# Ion flux from the discharge of a pulsed capacitive probe

## Result

A planar probe of area $A$ faces a steady plasma. Its metal is joined through a capacitor $C$ to an rf generator. A burst from the generator leaves the metal far below its floating potential $V_f$. After the burst the generator terminal stays at a constant potential, and the ion flux to the probe is

$$\Gamma=\frac{C}{eA}\,\frac{dV}{dt},$$

where $V$ is the potential of the metal against ground and $e>0$ is the elementary charge. The premises are:

- All positive ions are singly charged, and $\Gamma$ is the sum of the fluxes of all their species, taken at the probe surface.
- Electrons and negative ions are repelled, and the surface emits no electrons.
- The plasma potential $V_p$ and the flux $\Gamma$ are constant during the record.
- The differential sheath capacitance $C_s$ is much smaller than $C$.
- The voltmeter draws no conduction current, and its input capacitance is counted in $C$.

## Problem

A model silane–hydrogen deposition reactor is driven inductively. A guarded planar probe with $A=$ 1 cm² sits in its wall, and $C=$ 1 nF. Before the burst the metal floats at $V_f=$ 2 V. The burst gives the metal an rf voltage of amplitude $V_1=$ 70 V. Time $t$ is counted from the end of the burst. The readings are:

| $t$ (ms) | $V$ (V) |
|---|---|
| 0.02 | -57.9 |
| 0.06 | -53.2 |
| 0.10 | -48.1 |
| 0.14 | -43.3 |
| 0.18 | -38.2 |

Each voltage has an independent error of standard deviation $\sigma_V=$ 0.1 V. The times, $C$ and $A$ are taken as free of error.

The model has these assumed parameters: an electron temperature, expressed as a voltage, of $T_e=$ 3 V; a plasma potential of $V_p=$ 16 V; and $\mathrm{SiH_3^+}$ as the one ion species, with mass $M=$ 31 amu. The electrons are Maxwellian, negative ions do not reach the probe, and the sheath is free of collisions.

1. Find the ion flux and its standard uncertainty.
2. Find the relative corrections for the sheath capacitance and for the electrons at the last reading.
3. Find the potential and the time at which the electron flux reaches 1 % of the ion flux.
4. In a later run the probe carries an insulating film of assumed thickness $d=$ 500 nm and assumed relative permittivity $\varepsilon_r=$ 12. Find how the flux formula changes.
5. Check the potential at the end of the burst against the amplitude $V_1$.

## Solution

### Answers

1. $\Gamma=$ 7.69 × 10¹⁴ cm⁻² s⁻¹, with a standard uncertainty of 4.9 × 10¹² cm⁻² s⁻¹.
2. The sheath capacitance adds a fraction 1.7 × 10⁻⁴ to the flux, and the electrons add a fraction 1.5 × 10⁻⁶.
3. The limit is reached at $V=$ −11.8 V, at $t=$ 0.395 ms.
4. $C$ is replaced by $C+C_s(1+C/C_f)$, where $C_f$ is the film capacitance. The relative correction is 1.7 × 10⁻⁴.
5. The amplitude implies −60.5 V, and the fitted line gives −60.5 V.

### Charge balance at the probe

Let $V_g$ be the constant potential of the generator terminal after the burst. The charge on the metal is

$$Q=C(V-V_g)+Q_s,\qquad Q_s=-\varepsilon_0AE.$$

Here $Q_s$ is the charge on the face towards the plasma, and $E$ is the magnitude of the field there. The field points from the plasma to the probe, so $Q_s$ is negative.

Particles arriving from the plasma change the total charge. With an electron flux $\Gamma_e$,

$$\frac{dQ}{dt}=eA(\Gamma-\Gamma_e).$$

The sheath voltage is $U=V_p-V$. The sheath is taken as quasi-static, so that $E$ depends on time through $U$. Since $V_p$ is constant, $dU=-dV$, and

$$\frac{dQ_s}{dt}=C_s\frac{dV}{dt},\qquad C_s=\varepsilon_0A\frac{dE}{dU}.$$

The balance becomes

$$(C+C_s)\frac{dV}{dt}=eA(\Gamma-\Gamma_e).$$

Maxwellian electrons facing a retarding potential have $\Gamma_e\propto e^{V/T_e}$ for $V<V_p$. At $V=V_f$ the net current is zero, so $\Gamma_e=\Gamma$ there. This fixes the prefactor:

$$\eta(V)\equiv\frac{\Gamma_e}{\Gamma}=e^{(V-V_f)/T_e}.$$

Solving the balance for the ion flux gives

$$\Gamma=\frac{C}{eA}\,\frac{dV}{dt}\;\frac{1+C_s/C}{1-\eta}.$$

For $C_s\ll C$ and $V_f-V\gg T_e$ the last fraction tends to 1, which proves the stated result. The ion mass does not enter it. For a mixture of singly charged ions each species contributes $eA\Gamma_k$ to the current, so the formula gives the sum of the $\Gamma_k$.

### 1. Slope and flux

With constant $\Gamma$ the simple formula makes $V(t)$ a straight line. Let $\bar t$ and $\bar V$ be the means of the five readings. The least-squares slope is

$$b=\frac{1}{S}\sum_k(t_k-\bar t)(V_k-\bar V),\qquad S=\sum_k(t_k-\bar t)^2.$$

The readings give $S=$ 0.0160 ms² and $b=$ 123 V/ms. The current to the probe is

$I=Cb=$ (1 nF)(123 V/ms) = 123 µA.

Division by $eA$ gives

$\Gamma=$ (1.23 × 10⁻⁴ A) / [(1.602 × 10⁻¹⁹ C)(1.00 × 10⁻⁴ m²)] = 7.69 × 10¹⁸ m⁻² s⁻¹ = 7.69 × 10¹⁴ cm⁻² s⁻¹.

Because $\sum_k(t_k-\bar t)=0$, the slope is the linear combination $\sum_k(t_k-\bar t)V_k/S$ of independent readings. Its variance is therefore $\sigma_V^2/S$, and

$\sigma_b=\sigma_V/\sqrt S=$ 0.79 V/ms.

The relative uncertainty of $\Gamma$ equals $\sigma_b/b=$ 0.64 %.

### 2. Sheath capacitance and electrons

Let $\phi(x)$ be the potential drop from the sheath edge to the depth $x$. The ions start at the edge with zero speed and zero field, and there are no electrons in the sheath. Energy conservation gives the ion speed $\sqrt{2e\phi/M}$, so the ion density is $\Gamma\sqrt{M/(2e\phi)}$. Poisson's equation for the drop reads

$$\frac{d^2\phi}{dx^2}=\frac{e\Gamma}{\varepsilon_0}\sqrt{\frac{M}{2e\phi}}.$$

Multiplication by $2\,d\phi/dx$ and integration from $\phi=0$ to $\phi=U$ give the field at the probe:

$$E^2=\frac{4e\Gamma}{\varepsilon_0}\sqrt{\frac{MU}{2e}}.$$

At fixed $\Gamma$ this means $E\propto U^{1/4}$, hence

$$C_s=\varepsilon_0A\frac{dE}{dU}=\frac{\varepsilon_0AE}{4U}.$$

Thus $C_s\propto U^{-3/4}$, and among the readings it is largest at the last one, where $U$ is smallest. There

- $U=$ 54.2 V,
- $E=$ 4.05 × 10⁴ V/m,
- $C_s=$ 0.166 pF, so $C_s/C=$ 1.7 × 10⁻⁴.

The electron ratio $\eta$ grows with $V$, so it too is largest at the last reading, where $\eta=$ 1.5 × 10⁻⁶. It raises the flux by the fraction $\eta/(1-\eta)$. Both corrections are smaller than the relative uncertainty $\sigma_b/b$ of the slope.

### 3. End of the straight line

Setting $\Gamma_e/\Gamma=\eta_1$ with $\eta_1=$ 1 % gives the potential

$$V_{\rm lim}=V_f-T_e\ln\frac{1}{\eta_1},$$

which is −11.8 V. All five readings lie below it.

For the time, define $u=(V_f-V)/T_e$ and drop $C_s$ from the balance. Then

$$\frac{du}{dt}=-\frac{1-e^{-u}}{\tau},\qquad \tau=\frac{CT_e}{eA\Gamma}.$$

Since $\int du/(1-e^{-u})=\ln(e^u-1)$, the solution that starts from $u_0$ at $t=0$ is

$$V(t)=V_f-T_e\ln\!\left[1+(e^{u_0}-1)e^{-t/\tau}\right].$$

At the limit $e^u=1/\eta_1$, and therefore

$$t_{\rm lim}=\tau\ln\frac{e^{u_0}-1}{1/\eta_1-1}.$$

The fitted line starts at $V_0=\bar V-b\bar t=$ −60.5 V, so $u_0=$ 20.8. With $\tau=$ 0.0243 ms the limit is reached at $t_{\rm lim}=$ 0.395 ms.

The potential keeps to the straight line through all five readings and bends away visibly only near $V_f$, where it levels off. The plot compares the solution $V(t)$ with the line $V_0+bt$, which leaves out the electrons, for $C=$ 1 nF, $A=$ 1 cm², $T_e=$ 3 V and the ion flux found in part 1. At the marked time $t_{\rm lim}$ the two curves still nearly coincide.

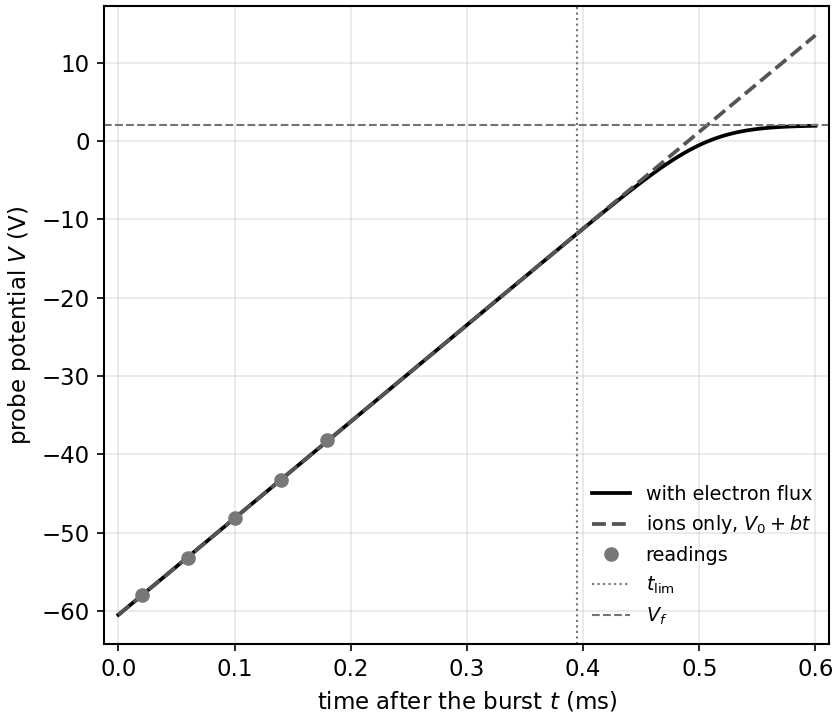

### 4. Probe with an insulating film

The film acts as a capacitor $C_f=\varepsilon_r\varepsilon_0A/d$ between the metal, at $V$, and its outer surface, at $V_s$. The outer surface is far enough below its floating potential for $\Gamma_e$ to be dropped. No conduction current reaches the metal, so its charge is constant:

$$C\frac{dV}{dt}+C_f\frac{d(V-V_s)}{dt}=0.$$

The ions land on the outer surface:

$$C_s\frac{dV_s}{dt}+C_f\frac{d(V_s-V)}{dt}=eA\Gamma.$$

The first equation gives $dV_s/dt=(1+C/C_f)\,dV/dt$. Inserting this in the second yields

$$\Gamma=\frac{1}{eA}\left[C+C_s\left(1+\frac{C}{C_f}\right)\right]\frac{dV}{dt}.$$

If $C_s(1/C+1/C_f)\ll1$, the original formula returns, with $C$ and not the series capacitance of $C$ and $C_f$. The voltage is read on the metal between the two capacitors, and its change counts the charge on $C$.

Here $C_f=$ 21.3 nF. With the outer surface at the potential of the last reading in part 1, and with the same flux, $C_s$ has the value found in part 2. The relative correction is then $C_s(1/C+1/C_f)=$ 1.7 × 10⁻⁴, which is again smaller than $\sigma_b/b$. Using the series capacitance with the slope of the metal would divide the flux by $1+C/C_f=$ 1.047.

### 5. Potential left by the burst

During the burst $V=\bar V_b+V_1\cos\omega t$. The burst is taken to last until the mean current vanishes, with the charge on $C$ nearly constant over one period. The ion flux is unchanged, and the electron flux follows the instantaneous $V$. The average of the electron flux over a period contains

$$\frac1\pi\int_0^\pi e^{(V_1/T_e)\cos\theta}\,d\theta=I_0\!\left(\frac{V_1}{T_e}\right),$$

where $I_0$ is the modified Bessel function of order zero. Equal mean fluxes of ions and electrons require

$$e^{(\bar V_b-V_f)/T_e}\,I_0\!\left(\frac{V_1}{T_e}\right)=1,\qquad \bar V_b=V_f-T_e\ln I_0\!\left(\frac{V_1}{T_e}\right).$$

This gives $\bar V_b=$ −60.5 V. The highest potential in the burst, $\bar V_b+V_1=$ 9.47 V, lies below $V_p$, as the retarding law requires.

When the burst ends, the generator terminal returns to the mean of its burst voltage and the metal is left at $\bar V_b$. The intercept $V_0$ of the fitted line differs from this value by less than $\sigma_V$, so the readings agree with the assumed $T_e$ and the given amplitude.